\section{Two sites per cell with overlap: bands of a honeycomb channel}

Two orbitals per primitive cell, one on each sublattice of a bipartite lattice, give two tight-binding bands. If neighbouring orbitals overlap, the secular equation is a generalised eigenvalue problem. Its solution below shows which features of the bands depend on the overlap and which do not. The general result is then applied to a model two-dimensional semiconductor channel with a honeycomb lattice.

\subsection{Premises and conventions}

The crystal has $N$ primitive cells and periodic boundary conditions. Each cell contains one site of sublattice $A$ and one of sublattice $B$. Every site carries one normalised orbital, written $|A,\mathbf R\rangle$ or $|B,\mathbf R'\rangle$, where $\mathbf R$ and $\mathbf R'$ are the positions of the sites themselves. Each $A$ site has $z$ nearest neighbours, all on sublattice $B$, at the displacements $\mathbf d_1,\dots,\mathbf d_z$ from $A$ to $B$.

The model is defined by these matrix elements of the one-electron Hamiltonian $H$ and of the overlap:
\begin{itemize}
\item on one site, $\langle A,\mathbf R|H|A,\mathbf R\rangle=e_A$ and $\langle B,\mathbf R'|H|B,\mathbf R'\rangle=e_B$;
\item between nearest neighbours, $\langle A,\mathbf R|H|B,\mathbf R+\mathbf d_j\rangle=t$ and $\langle A,\mathbf R|B,\mathbf R+\mathbf d_j\rangle=s$, with real $t$ and $s$ that are the same for all $j$;
\item between any other two different sites, both the Hamiltonian element and the overlap are zero.
\end{itemize}
The overlap satisfies $|s|z<1$, a condition whose purpose appears below. The parameter $t$ is the full matrix element of $H$, so its sign is included in it.

\subsection{Reduction to a two-by-two problem}

For each allowed wavevector $\mathbf k$ in one Brillouin zone, define the Bloch sums
\begin{equation}
|\mathbf k,A\rangle=\frac1{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|A,\mathbf R\rangle,\qquad
|\mathbf k,B\rangle=\frac1{\sqrt N}\sum_{\mathbf R'}e^{i\mathbf k\cdot\mathbf R'}|B,\mathbf R'\rangle .
\label{eq:bloch}
\end{equation}
Both $H$ and the overlap are invariant under lattice translations. A matrix element between Bloch sums of wavevectors $\mathbf k$ and $\mathbf k'$ therefore contains the factor $N^{-1}\sum_{\mathbf R}e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R}$, which vanishes for two different allowed wavevectors in one zone. Each $\mathbf k$ can be treated separately.

For equal wavevectors the diagonal elements of $H$ are $e_A$ and $e_B$, and those of the overlap are 1, because different sites of one sublattice are not coupled. The off-diagonal element of $H$ is
\begin{align}
\langle\mathbf k,A|H|\mathbf k,B\rangle
&=\frac1N\sum_{\mathbf R}\sum_{\mathbf R'}e^{i\mathbf k\cdot(\mathbf R'-\mathbf R)}\langle A,\mathbf R|H|B,\mathbf R'\rangle\nonumber\\
&=\frac1N\sum_{\mathbf R}\sum_{j=1}^{z}e^{i\mathbf k\cdot\mathbf d_j}\,t
=t f(\mathbf k),
\end{align}
with the sum of neighbour phases
\begin{equation}
f(\mathbf k)=\sum_{j=1}^{z}e^{i\mathbf k\cdot\mathbf d_j}.
\label{eq:f}
\end{equation}
The same steps with the overlap in place of $H$ give $\langle\mathbf k,A|\mathbf k,B\rangle=s f(\mathbf k)$. The common factor $f$ arises because both sums run over the same neighbours with equal coefficients.

A trial state is $|\psi\rangle=c_A|\mathbf k,A\rangle+c_B|\mathbf k,B\rangle$. The Ritz condition requires $(H-E)|\psi\rangle$ to be orthogonal to both Bloch sums. This gives
\begin{equation}
\begin{pmatrix}e_A-E&(t-Es)f\\(t-Es)f^*&e_B-E\end{pmatrix}
\begin{pmatrix}c_A\\c_B\end{pmatrix}=0 .
\label{eq:matrix}
\end{equation}
A nonzero solution exists if and only if the determinant vanishes. With $F=|f(\mathbf k)|$,
\begin{equation}
(e_A-E)(e_B-E)=F^2(t-Es)^2 .
\label{eq:secular}
\end{equation}
The energies depend on $\mathbf k$ through $F$ alone. The function $F$ has the periodicity of the reciprocal lattice: the differences $\mathbf d_j-\mathbf d_1$ are lattice vectors, so adding a reciprocal lattice vector $\mathbf G$ to $\mathbf k$ multiplies $f$ by the single phase $e^{i\mathbf G\cdot\mathbf d_1}$.

The overlap matrix has diagonal elements 1 and off-diagonal elements $sf$ and $sf^*$. Its eigenvalues are $1\pm sF$. The squared norm of every nonzero trial state must be positive, which requires $|s|F<1$. The triangle inequality gives $F\le z$, and $F=z$ at $\mathbf k=0$. The premise $|s|z<1$ is thus the condition for a positive norm at every wavevector when $\mathbf k=0$ is among the allowed ones.

\subsection{Equal sites}

Let $e_A=e_B=e$. Equation \eqref{eq:secular} becomes $(e-E)^2=F^2(t-Es)^2$, which is equivalent to
\begin{equation}
e-E=\mp F(t-Es).
\end{equation}
Collecting the terms in $E$ gives $E(1\pm sF)=e\pm tF$, and hence
\begin{equation}
E_\pm=\frac{e\pm tF}{1\pm sF}.
\label{eq:equal}
\end{equation}
The labels refer to the signs in this formula, not to the order of the energies. The difference is
\begin{equation}
E_+-E_-=\frac{(e+tF)(1-sF)-(e-tF)(1+sF)}{1-s^2F^2}
=\frac{2F(t-se)}{1-s^2F^2}.
\end{equation}
The two bands therefore meet wherever $f(\mathbf k)=0$, whatever the value of $s$.

\subsection{Unequal sites}

Name the sublattices so that $e_A>e_B$, and define
\begin{equation}
\bar e=\frac{e_A+e_B}2,\qquad \delta=\frac{e_A-e_B}2>0,\qquad
\tau=t-s\bar e,\qquad E=\bar e+\varepsilon .
\label{eq:shift}
\end{equation}
Then $e_A-E=\delta-\varepsilon$, $e_B-E=-\delta-\varepsilon$ and $t-Es=\tau-s\varepsilon$. Equation \eqref{eq:secular} takes the form
\begin{equation}
\varepsilon^2-\delta^2=F^2(\tau-s\varepsilon)^2 .
\label{eq:shifted}
\end{equation}
Expanding the square and collecting powers of $\varepsilon$ gives
\begin{equation}
(1-s^2F^2)\varepsilon^2+2s\tau F^2\varepsilon-(\delta^2+\tau^2F^2)=0 .
\end{equation}
One quarter of the discriminant of this quadratic equation is
\begin{align}
D&=s^2\tau^2F^4+(1-s^2F^2)(\delta^2+\tau^2F^2)\nonumber\\
&=\tau^2F^2+\delta^2(1-s^2F^2)>0 ,
\label{eq:D}
\end{align}
where the terms in $F^4$ containing $\tau^2$ have cancelled. The upper band $E_c$ and the lower band $E_v$ are
\begin{equation}
E_{c,v}=\bar e+\frac{-s\tau F^2\pm\sqrt D}{1-s^2F^2},
\label{eq:bands}
\end{equation}
with the plus sign for $E_c$. Their separation at a given wavevector is
\begin{equation}
E_c-E_v=\frac{2\sqrt{\tau^2F^2+\delta^2(1-s^2F^2)}}{1-s^2F^2}.
\label{eq:gap}
\end{equation}

At a wavevector with $f=0$, equation \eqref{eq:gap} reduces to $2\delta$, so that
\begin{equation}
E_c-E_v=e_A-e_B\qquad(f=0).
\label{eq:gapzero}
\end{equation}
Without the ordering convention the right-hand side is $|e_A-e_B|$. Neither $t$ nor $s$ enters. Equation \eqref{eq:matrix} shows the reason: at $f=0$ the Hamiltonian and overlap matrices are both diagonal. The upper state then resides on sublattice $A$ and the lower state on sublattice $B$.

\subsection{The gap of the whole band structure}

Equation \eqref{eq:gapzero} concerns one wavevector. To find the band edges, put $u=F^2$ and differentiate \eqref{eq:shifted} with respect to $u$ along one band:
\begin{equation}
2\varepsilon\frac{d\varepsilon}{du}
=(\tau-s\varepsilon)^2-2us(\tau-s\varepsilon)\frac{d\varepsilon}{du}.
\end{equation}
Collecting the derivatives gives
\begin{equation}
2\left[(1-s^2u)\varepsilon+s\tau u\right]\frac{d\varepsilon}{du}=(\tau-s\varepsilon)^2 .
\end{equation}
By \eqref{eq:bands}, the square bracket equals $+\sqrt D$ in the upper band and $-\sqrt D$ in the lower band. Therefore
\begin{equation}
\frac{dE_c}{d(F^2)}=\frac{(t-sE_c)^2}{2\sqrt D}\ge0,\qquad
\frac{dE_v}{d(F^2)}=-\frac{(t-sE_v)^2}{2\sqrt D}\le0 .
\label{eq:monotone}
\end{equation}
As $F$ grows, the upper band cannot fall and the lower band cannot rise. If $f$ vanishes somewhere in the zone, the minimum of the upper band and the maximum of the lower band are both reached there. The gap of the whole band structure is then $e_A-e_B$, and it is direct. The other ends of the bands are reached at the largest $F$, which is $z$ at $\mathbf k=0$.

The slopes at the band edges do depend on the overlap. At $F=0$ one has $\sqrt D=\delta$, $E_c=e_A$ and $E_v=e_B$. To first order in $F^2$, equation \eqref{eq:monotone} gives
\begin{equation}
E_c\simeq e_A+\frac{(t-se_A)^2}{e_A-e_B}F^2,\qquad
E_v\simeq e_B-\frac{(t-se_B)^2}{e_A-e_B}F^2 .
\label{eq:edges}
\end{equation}
For $s=0$ the two coefficients have equal magnitude. For $s\ne0$ each band has its own effective coupling, $t-se_A$ or $t-se_B$.

These combinations are also independent of the choice of energy zero. Adding a constant $C$ to the Hamiltonian changes $e_A$ and $e_B$ by $C$. It changes $t$ by $Cs$, because neighbouring orbitals overlap. In $t-se_A$ and $t-se_B$ the two changes cancel. A value of $t$ by itself has a definite meaning for $s\neq0$ once the energy zero has been fixed.

\subsection{The honeycomb lattice}

Consider a planar honeycomb lattice with lattice constant $a$ and three neighbours per site. Each site carries one orbital of $p_z$ symmetry, with the $z$ axis normal to the plane. Such an orbital is unchanged by rotations about this axis. The threefold rotation about a site maps its three neighbours onto each other, so $t$ and $s$ are the same for all three, as the premises require. With $A$ at the origin,
\begin{equation}
\mathbf d_1=\left(0,\frac a{\sqrt3}\right),\qquad
\mathbf d_{2,3}=\left(\pm\frac a2,-\frac a{2\sqrt3}\right).
\end{equation}
Equation \eqref{eq:f} becomes
\begin{equation}
f=e^{ik_ya/\sqrt3}+2e^{-ik_ya/(2\sqrt3)}\cos\frac{k_xa}2 .
\end{equation}
The two phases differ by $\sqrt3k_ya/2$, so the squared modulus is
\begin{equation}
F^2=1+4\cos^2\frac{k_xa}2+4\cos\frac{k_xa}2\cos\frac{\sqrt3k_ya}2 .
\label{eq:F2}
\end{equation}
Three wavevectors are needed:
\begin{itemize}
\item at $\Gamma$, $\mathbf k=0$ and $F=3$;
\item at $M$, $\mathbf k=(0,2\pi/(\sqrt3a))$ and $F=1$;
\item at $K$, $\mathbf k=(4\pi/(3a),0)$, where $\cos(k_xa/2)=-1/2$ and $F=0$.
\end{itemize}
Since $f$ vanishes at $K$, the gap of this band structure is $e_A-e_B$.

Near $K$ write $\mathbf k=\mathbf K+\mathbf q$. The phases $\mathbf K\cdot\mathbf d_j$ are $0$, $2\pi/3$ and $-2\pi/3$. To first order in $\mathbf q$,
\begin{equation}
f\simeq i\sum_j(\mathbf q\cdot\mathbf d_j)e^{i\mathbf K\cdot\mathbf d_j}
=\frac{\sqrt3a}2(-q_x+iq_y),
\qquad F^2\simeq\frac34a^2q^2 .
\label{eq:nearK}
\end{equation}
Define positive effective masses by $E_c\simeq e_A+\hbar^2q^2/(2m_c)$ and $E_v\simeq e_B-\hbar^2q^2/(2m_v)$. Inserting \eqref{eq:nearK} into \eqref{eq:edges} and comparing the coefficients of $q^2$ gives
\begin{equation}
m_c=\frac{2\hbar^2(e_A-e_B)}{3a^2(t-se_A)^2},\qquad
m_v=\frac{2\hbar^2(e_A-e_B)}{3a^2(t-se_B)^2},
\label{eq:masses}
\end{equation}
provided that the denominators are not zero.

\subsection{Numerical illustration: a model channel}

Take a model honeycomb channel with the assumed parameters $a=0.25$ nm, $e_A=1.0$ eV, $e_B=-0.6$ eV, $t=-2.5$ eV and $s=0.1$. The largest value of $sF$ is $3s=0.300$, which is below 1, so every trial state has a positive norm. The quantities in \eqref{eq:shift} are
\begin{equation}
\bar e=0.200\ \text{eV},\qquad
\delta=0.800\ \text{eV},\qquad
\tau=-2.52\ \text{eV}.
\end{equation}
Equation \eqref{eq:bands} then gives the energies in the table. The last column is the separation for $s=0$ with $e_A$, $e_B$ and $t$ held at the same values, relative to the same energy zero.

\begin{center}
\begin{tabular}{cccccc}
Point & $F$ & $E_v$ (eV) & $E_c$ (eV) & $E_c-E_v$ (eV) & $E_c-E_v$ at $s=0$ (eV)\\
\hline
$K$ & 0 & -0.60 & 1.00 & 1.60 & 1.60\\
$M$ & 1 & -2.21 & 3.12 & 5.34 & 5.25\\
$\Gamma$ & 3 & -5.66 & 11.04 & 16.70 & 15.09
\end{tabular}
\end{center}

The overlap changes the separation at $M$ and $\Gamma$ but leaves the gap at $K$ unchanged. By \eqref{eq:monotone}, each band extends from its value at $K$ to its value at $\Gamma$. The upper band is 10.0 eV wide and the lower band 5.06 eV, whereas for $s=0$ both have the width 6.74 eV.

Away from $K$ the overlap raises both bands, most strongly at $\Gamma$, while at $K$ the curves with and without overlap coincide. The figure shows the bands for $s=0.1$ and $s=0$ along the line $k_y=0$, from $\Gamma$ through $K$ to the $M$ point at $k_x=2\pi/a$. The other parameters are held at $e_A=1.0$ eV, $e_B=-0.6$ eV and $t=-2.5$ eV.

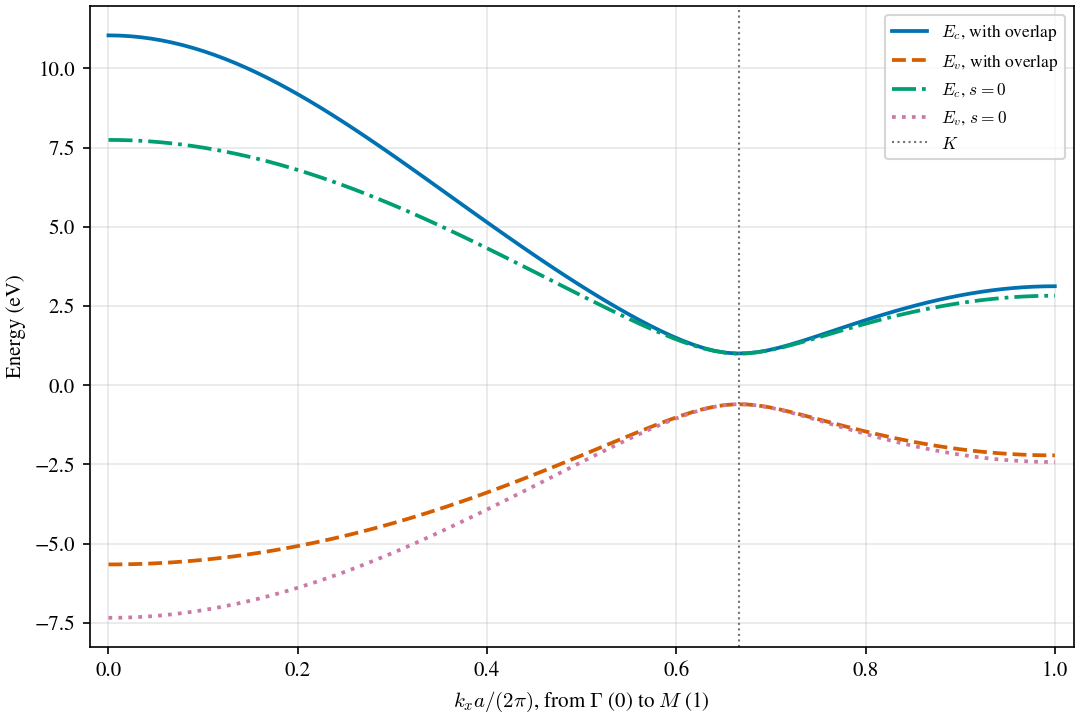

The masses at $K$ follow from \eqref{eq:masses}. In units of the free-electron mass $m_e$ they are
\begin{equation}
\frac{m_c}{m_e}=0.192,\qquad \frac{m_v}{m_e}=0.218.
\end{equation}
For $s=0$ and the same remaining parameters, both masses equal $0.208\,m_e$. In this model the overlap thus makes the electrons lighter and the holes heavier, while the direct gap remains $e_A-e_B=1.60$ eV.